## Dirac brackets and quantisation for a particle on a sphere

A spinless particle of mass $m$ moves freely on a sphere of radius $R$ in a Euclidean space of $D\ge2$ dimensions. Cartesian indices run from 1 to $D$, repeated indices are summed, $r=|\mathbf x|$ and $n_i=x_i/r$. The Poisson bracket is normalised by $\{x_i,p_j\}=\delta_{ij}$. Wave functions on the sphere are smooth and single-valued, with inner product $\int f^*g\,d\Omega$ over the solid angle, and "Hermitian" means symmetric on these functions.

### Problem 1. The Dirac brackets

Start from $H=p^2/2m$ and the constraint $\phi_1=(r^2-R^2)/2=0$. Find the second constraint, show that the pair is second class, and compute the Dirac brackets of the coordinates and momenta.

**Solution.** The particle stays on the sphere if $\{\phi_1,H\}=\mathbf x\cdot\mathbf p/m$ vanishes, so the second constraint is $\phi_2=\mathbf x\cdot\mathbf p=0$. Since $\{\phi_1,\phi_2\}=r^2$, the matrix $C_{ab}=\{\phi_a,\phi_b\}$, with $a,b=1,2$, and its inverse are

$$C=r^2\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad C^{-1}=\frac1{r^2}\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

The inverse exists on the sphere, which makes the pair second class. The Dirac bracket is defined by

$$\{F,G\}_*=\{F,G\}-\{F,\phi_a\}(C^{-1})_{ab}\{\phi_b,G\}.$$

It gives $\{F,\phi_a\}_*=0$ for every $F$, so the constraints may be imposed before or after a Dirac bracket is taken. The required Poisson brackets are

$$\{x_i,\phi_1\}=0,\quad\{x_i,\phi_2\}=x_i,\quad\{p_i,\phi_1\}=-x_i,\quad\{p_i,\phi_2\}=-p_i.$$

Inserting them and setting $r=R$ gives

$$\{x_i,x_j\}_*=0,\qquad\{x_i,p_j\}_*=\delta_{ij}-\frac{x_ix_j}{R^2},\qquad\{p_i,p_j\}_*=-\frac{L_{ij}}{R^2},\tag{1}$$

where $L_{ij}=x_ip_j-x_jp_i$. The mixed bracket is the projector onto the tangent plane. With $L^2=\sum_{i<j}L_{ij}^2=r^2p^2-(\mathbf x\cdot\mathbf p)^2$, the constraints also give the classical identity $p^2=L^2/R^2$.

### Problem 2. Hermitian Cartesian momenta

Extend each function on the sphere to $r>0$ so that it is independent of $r$, and define the tangential derivative $T_if=r\,\partial_if$. Show that

$$\hat x_i=Rn_i,\qquad\hat p_i=-\frac{i\hbar}{R}\,(T_i-c\,n_i)\tag{2}$$

represent the brackets (1), under the rule $\{\ ,\ \}_*\to[\ ,\ ]/i\hbar$, for any complex constant $c$. Fix $c$ by Hermiticity and by the symmetrised constraint $\hat x_i\hat p_i+\hat p_i\hat x_i=0$.

**Solution.** The function $T_if$ is again independent of $r$. From $r\,\partial_in_j=\delta_{ij}-n_in_j$ and $\partial_rf=0$ follow the operator identities

$$[T_i,n_j]=\delta_{ij}-n_in_j,\qquad n_iT_i=0,\qquad T_in_i=D-1.\tag{3}$$

A second derivative gives $T_iT_jf=n_iT_jf+r^2\partial_i\partial_jf$. Its antisymmetric part and its trace are

$$[T_i,T_j]=n_iT_j-n_jT_i,\qquad T_iT_i=\Delta_S,$$

where $\Delta_S$ is the Laplacian on the unit sphere.

The coordinates in (2) commute with one another. The constant $c$ drops out of $[\hat x_i,\hat p_j]$, and it cancels in $[\hat p_i,\hat p_j]$ because $[T_i,n_j]$ is symmetric in $i$ and $j$. Hence

$$[\hat x_i,\hat p_j]=i\hbar\left(\delta_{ij}-\frac{\hat x_i\hat x_j}{R^2}\right),\qquad[\hat p_i,\hat p_j]=-\frac{i\hbar}{R^2}\hat L_{ij},\tag{4}$$

with $\hat L_{ij}=\hat x_i\hat p_j-\hat x_j\hat p_i=-i\hbar(n_iT_j-n_jT_i)$. The same symmetry shows that $\hat L_{ij}$ is unchanged if the momenta are written to the left of the coordinates.

To find the adjoint of $T_i$, integrate $\partial_if=T_if/r$ over the region $1<r<\rho$. The divergence theorem gives

$$\frac{\rho^{D-1}-1}{D-1}\int T_if\,d\Omega=(\rho^{D-1}-1)\int n_if\,d\Omega.$$

Applied to a product $f^*g$, this yields $T_i^\dagger=-T_i+(D-1)n_i$. The adjoint of $\hat p_i$ therefore has the form (2) with $c$ replaced by $D-1-c^*$, and Hermiticity requires $\operatorname{Re}c=(D-1)/2$.

By (3), $\hat x_i\hat p_i=i\hbar c$ and $\hat p_i\hat x_i=-i\hbar(D-1-c)$. Their sum $i\hbar(2c-D+1)$ vanishes for

$$c=\frac{D-1}{2},\tag{5}$$

so the symmetrised constraint removes the imaginary part that Hermiticity leaves free. This value of $c$ is used from here on.

### Problem 3. The spectrum

Take $\hat H=\hat p_i\hat p_i/2m$ as the quantum Hamiltonian. Express it through $\hat L^2$, find its eigenvalues, and show that no other Hermitian realisation of (4) with $\hat x_i\hat x_i=R^2$ can have a lower energy.

**Solution.** Squaring (2) and using (3) gives

$$\hat p_i\hat p_i=-\frac{\hbar^2}{R^2}\left[\Delta_S-c(D-1)+c^2\right].$$

For the angular momentum, $\hat L^2=-\hbar^2\,n_iT_j(n_iT_j-n_jT_i)$. By (3) the first product reduces to $T_jT_j$ and the second to zero, so $\hat L^2=-\hbar^2\Delta_S$. With (5),

$$\boxed{\hat H=\frac{\hat L^2}{2mR^2}+\frac{\hbar^2(D-1)^2}{8mR^2}}\tag{6}$$

The Laplacian of the embedding space is

$$\nabla^2=\partial_r^2+\frac{D-1}{r}\,\partial_r+\frac{\Delta_S}{r^2}.\tag{7}$$

A spherical harmonic $Y_l$ is defined by the condition that $r^lY_l$ be a homogeneous polynomial of degree $l=0,1,2,\dots$ annihilated by $\nabla^2$. Equation (7) then gives $\Delta_SY_l=-l(l+D-2)Y_l$, and the levels are

$$E_l^{\rm Dirac}=\frac{\hbar^2}{2mR^2}\left[l(l+D-2)+\frac{(D-1)^2}{4}\right].\tag{8}$$

For the lower bound, take the trace of the first commutator in (4), which is $[\hat x_i,\hat p_i]=i\hbar(D-1)$. In a normalised state $\psi$ of any Hermitian realisation, the Cauchy–Schwarz inequality gives

$$\hbar(D-1)=2\operatorname{Im}\langle\hat x_i\psi|\hat p_i\psi\rangle\le2R\,\langle\hat p_i\hat p_i\rangle^{1/2}.$$

Thus $\langle\hat H\rangle\ge\hbar^2(D-1)^2/8mR^2$. The constant in (6) is the least kinetic energy that the commutators allow, and the state $l=0$ attains it. The classically equal functions $p^2/2m$ and $L^2/2mR^2$ have become operators that differ by this constant, so the choice between them is a premise additional to the brackets.

### Problem 4. Confinement to a thin layer

Reverse the order of the two operations: quantise in the full space, confine the particle between hard walls at $r_1=R-w/2$ and $r_2=R+w/2$, with $0<w<2R$, and then let $w\to0$. Find the lowest level for each $l$, measured from the ground energy $E_\perp=\pi^2\hbar^2/2mw^2$ of a flat layer of the same width.

**Solution.** Write $\psi=r^{-(D-1)/2}u(r)Y_l$. This substitution removes the first derivative in (7) and leaves

$$-\frac{\hbar^2}{2m}u''+\frac{\hbar^2\Lambda_l}{2mr^2}u=Eu,\qquad\Lambda_l=l(l+D-2)+\frac{(D-1)(D-3)}{4},\tag{9}$$

with $u(r_1)=u(r_2)=0$. Without the $\Lambda_l$ term the lowest eigenvalue is $E_\perp$. By the min–max principle, an added potential shifts an eigenvalue by an amount between the least and greatest values of that potential. Hence $E-E_\perp$ lies between $\hbar^2\Lambda_l/2mr_1^2$ and $\hbar^2\Lambda_l/2mr_2^2$. The two bounds merge as $w\to0$:

$$E_l^{\rm layer}=\lim_{w\to0}(E-E_\perp)=\frac{\hbar^2}{2mR^2}\left[l(l+D-2)+\frac{(D-1)(D-3)}{4}\right].\tag{10}$$

The level spacings agree with (8), but the constants differ:

$$E_l^{\rm Dirac}-E_l^{\rm layer}=\frac{\hbar^2(D-1)}{4mR^2}.\tag{11}$$

On a circle, $D=2$, the Dirac constant is $+\hbar^2/8mR^2$ and the thin-layer constant is $-\hbar^2/8mR^2$. At $D=3$ the Dirac constant is $\hbar^2/2mR^2$, while the thin-layer constant is zero.

### Problem 5. The origin of the difference

Split the unconstrained momentum $\hat P_i=-i\hbar\,\partial_i$ into tangential and radial parts, and identify the term in $\hat P_i\hat P_i$ that accounts for (11).

**Solution.** Let $T_i$ act on the angles at fixed $r$, so that $\partial_i=T_i/r+n_i\partial_r$. Define $\hat p_i$ by (2) with $R$ replaced by $r$. Then

$$\hat P_i=\hat p_i+n_i\hat p_r,\qquad\hat p_r=-i\hbar\left(\partial_r+\frac cr\right).$$

The radial momentum commutes with $n_i$. By (3) and (5), $n_i\hat p_i=i\hbar c/r$ and $\hat p_in_i=-i\hbar c/r$. The cross terms in the square are therefore

$$\hat p_in_i\,\hat p_r+\hat p_r\,n_i\hat p_i=i\hbar c\left[\hat p_r,\frac1r\right]=-\frac{\hbar^2c}{r^2},$$

and the full kinetic energy is

$$\frac{\hat P_i\hat P_i}{2m}=\frac{\hat p_r^2}{2m}+\frac{\hat p_i\hat p_i}{2m}-\frac{\hbar^2(D-1)}{4mr^2}.\tag{12}$$

Since $\hat p_r^2(r^{-c}u)=-\hbar^2r^{-c}u''$, the first term supplies the energy $E_\perp$ that was subtracted in Problem 4. The second becomes the Hamiltonian (6) at $r=R$. The third does not contain $w$ and survives the thin-layer limit, where it equals minus the difference (11). It comes from the commutator of $\hat p_r$ with $1/r$. The constraints of Problem 1 set $r=R$ and $p_r=0$ before quantisation, so this commutator does not arise in the Dirac construction.

### Problem 6. A CdS/HgS/CdS quantum-dot well

A CdS core carries a spherical HgS shell of mean radius $R=4$ nm, embedded in a CdS cladding. The shell thickness $w$ is one cubic lattice constant of zinc-blende HgS, 5.841 Å (compiled value, Cardona 2009).

Model the electron as a spinless particle in a single isotropic parabolic band, with an assumed mass $m=0.2\,m_e$ in all three regions. The potential is zero in the shell and has the assumed value $V_0=1$ eV in the core and in the cladding, which extends to infinity. All energies below belong to this model.

(a) Evaluate (8) and (10) for a sphere of this radius.

(b) Find the ground level of the shell with its finite barriers, measured from that of a flat well of the same width and depth. Decide which of the two constants it supports.

(c) Find the spacing between the lowest levels with $l=0$ and $l=1$.

**Solution.** (a) At $D=3$ the energy scale is $B=\hbar^2/2mR^2=11.9$ meV. The levels are $E_l^{\rm Dirac}=B[l(l+1)+1]$ and $E_l^{\rm layer}=Bl(l+1)$.

| $l$ | Degeneracy $2l+1$ | Dirac (meV) | Thin layer (meV) |
|---|---|---|---|
| 0 | 1 | 11.9 | 0 |
| 1 | 3 | 35.7 | 23.8 |
| 2 | 5 | 83.3 | 71.4 |

(b) Equation (9) holds with $V_0$ added to the potential outside the shell. The function $u$ vanishes at the origin and at infinity, and $u$ and $u'$ are continuous because the mass is uniform. Put $k=\sqrt{2mE}/\hbar$ and $\kappa=\sqrt{2m(V_0-E)}/\hbar$.

For $l=0$ we have $\Lambda_0=0$. The solution is proportional to $\sinh\kappa r$ in the core, to $\cos[k(r-r_1)-\theta]$ in the shell and to $e^{-\kappa r}$ in the cladding. Matching $u'/u$ gives $k\tan\theta=\kappa\coth\kappa r_1$ at the inner interface and $k\tan(kw-\theta)=\kappa$ at the outer one. The nodeless state therefore obeys

$$kw=\arctan\frac\kappa k+\arctan\left(\frac\kappa k\coth\kappa r_1\right).\tag{13}$$

The flat well is the limit $r_1\to\infty$, in which $kw=2\arctan(\kappa/k)$. Its root is $E_{\rm f}=713$ meV, with $\kappa=1.23$ nm$^{-1}$.

The radius enters (13) through $\coth\kappa r_1=1+2e^{-2\kappa r_1}+\dots$. The sum $k^2+\kappa^2$ is independent of $E$, so the derivative of $\arctan(\kappa/k)$ with respect to $k$ is $-1/\kappa$. To first order in the exponential,

$$\left(w+\frac2\kappa\right)\delta k=\frac{2k\kappa}{k^2+\kappa^2}\,e^{-2\kappa r_1}.$$

With $\delta E=2E_{\rm f}\,\delta k/k$, the shift from the flat well becomes

$$\delta E=\frac{4E_{\rm f}\,(1-E_{\rm f}/V_0)}{2+\kappa w}\,e^{-2\kappa r_1},\tag{14}$$

where $\kappa$ takes its flat-well value. Equation (14) gives 0.0337 meV, and the numerical root of (13) gives 0.0337 meV. This is less than one hundredth of the Dirac constant $B$. Moreover, (14) shows that $R^2\,\delta E\to0$ as $R\to\infty$ at fixed $w$ and $V_0$. The ground level thus contains no term in $1/R^2$, in agreement with the thin-layer constant.

The shift $\delta E$ falls exponentially with the radius and drops ever further below the Dirac constant $B$, which falls only as $1/R^2$. The figure shows both on a logarithmic scale at fixed $w=5.841$ Å, $m=0.2\,m_e$ and $V_0=1$ eV. The first-order result (14) merges with the numerical root of (13) once $\kappa r_1$ is large.

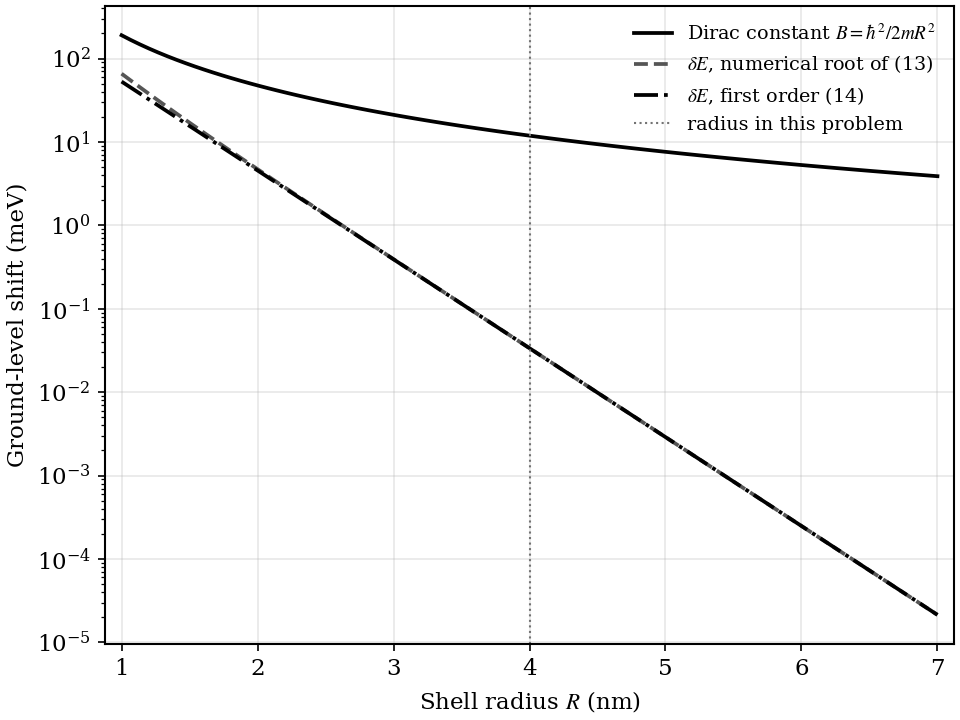

(c) For $l=1$ we have $\Lambda_1=2$. The solutions that are regular in the core and decaying in the cladding are

$$u_{\rm c}=\cosh\kappa r-\frac{\sinh\kappa r}{\kappa r},\qquad u_{\rm o}=e^{-\kappa r}\left(1+\frac1{\kappa r}\right).$$

In the shell, $u$ is a combination of

$$u_1=\frac{\sin kr}{kr}-\cos kr,\qquad u_2=\frac{\cos kr}{kr}+\sin kr.$$

With the Wronskian $W[f,g]=fg'-f'g$, the matching conditions are $W[u_{\rm c},u]=0$ at $r_1$ and $W[u_{\rm o},u]=0$ at $r_2$. They have a nonzero solution when

$$W[u_{\rm c},u_1]_{r_1}\,W[u_{\rm o},u_2]_{r_2}-W[u_{\rm c},u_2]_{r_1}\,W[u_{\rm o},u_1]_{r_2}=0.$$

The lowest root lies 25.6 meV above the ground level. This is 1.07 times the spacing $2B=23.8$ meV that both constructions give for a shell of zero thickness.

Because that spacing is common to (8) and (10), it cannot distinguish them, whereas the ground level in (b) does. To reproduce the vanishing $1/R^2$ shift of the model quantum-dot well with the operators (2), the surface Hamiltonian must include the last term of (12), which is $-B$ at $D=3$:

$$\hat H_{\rm shell}=\frac{\hat p_i\hat p_i}{2m}-\frac{\hbar^2}{2mR^2}=\frac{\hat L^2}{2mR^2}.$$